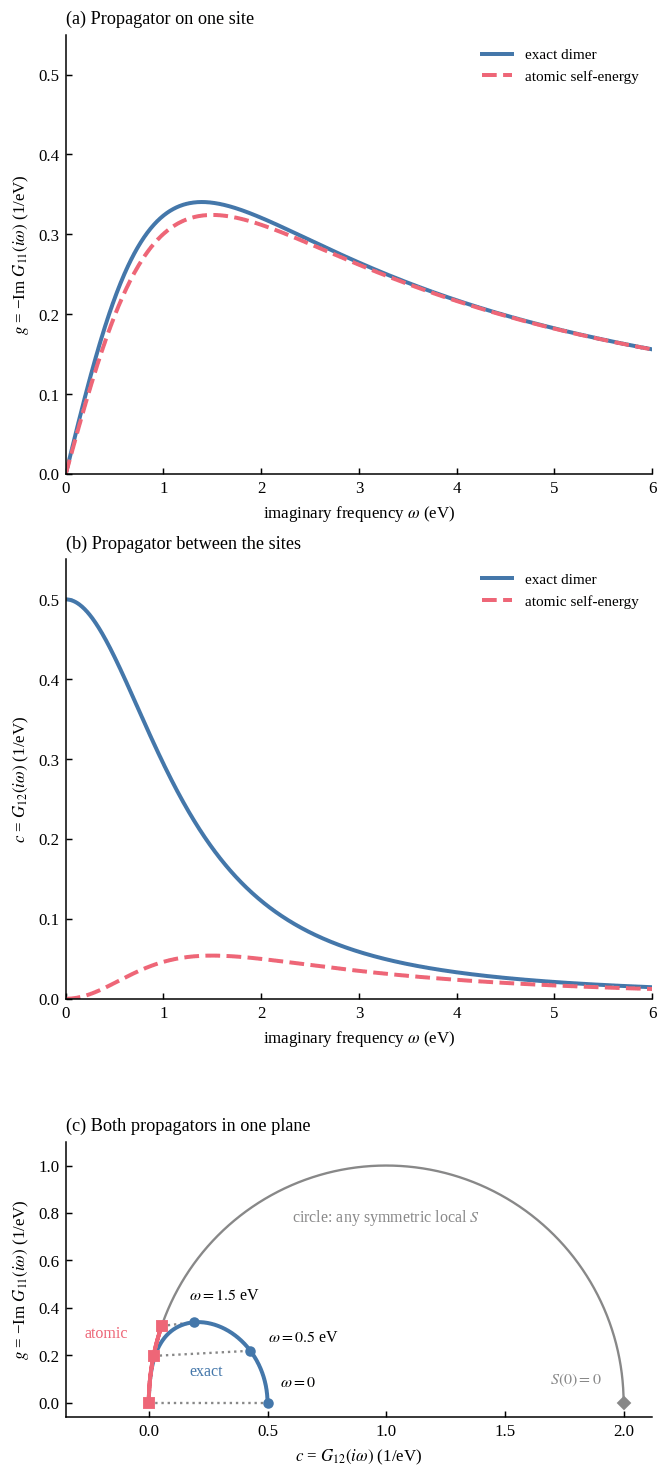

**Exercise**

Two equivalent sites share two electrons, which hop with amplitude $t$ and repel each other when on the same site. The blue curves are the exact solution of this model. At imaginary frequency $i\omega$, the inverse of the propagator matrix $G$ has $iX$ on its diagonal and a real $T$ off it, so

$$g=\frac{X}{X^2+T^2},\qquad c=\frac{T}{X^2+T^2}.$$

Without interaction, $T=t$. A self-energy $S$ acting on each site separately, equal on both and particle-hole symmetric, can change $X$ but not $T$.

1. Find $t$ from the grey arc in panel (c).
2. Find $T$ for the exact dimer at $\omega=0$ and at $\omega=1.5$ eV.
3. The dimer has a gap, which requires $g(0)=0$. Can any choice of $S$ reproduce the blue dot at $\omega=0$?

**Solution**

Eliminate $X$ by squaring and adding:

$$g^2+c^2=\frac{1}{X^2+T^2}=\frac{c}{T}.$$

At fixed $T$ this is a circle through the origin, centred on the $c$ axis, with diameter $1/T$. Changing $X$ slides a point along its circle; changing $T$ moves it to a different circle.

**1.** The grey arc has $T=t$ and spans 2.0 eV⁻¹ along the $c$ axis, so $t=1/2.0=0.5$ eV.

**2.** At $\omega=0$ the blue dot lies on the axis, so its $c$ value is itself a diameter: $T=1/0.5=2.0$ eV. At $\omega=1.5$ eV, panels (a) and (b) give $g\approx0.34$ and $c\approx0.19$ eV⁻¹, hence

$$T=\frac{c}{g^2+c^2}\approx\frac{0.19}{0.116+0.036}\approx1.3\ \text{eV}.$$

The blue curve therefore crosses from circle to circle as $\omega$ changes. The difference $t-T$ is the self-energy between the sites: $-1.5$ eV at $\omega=0$, and about $-0.8$ eV at $\omega=1.5$ eV.

**3.** No. Every such $S$ stays on the grey circle, and $g(0)=0$ leaves only its two ends: the salmon square, where $S$ diverges, and the grey diamond, where $S$ vanishes. The blue dot lies between them, on the smaller circle with $T=2.0$ eV. As long as the sites stay equivalent and particle-hole symmetric, only a self-energy between them can raise $T$ from 0.5 eV to that value.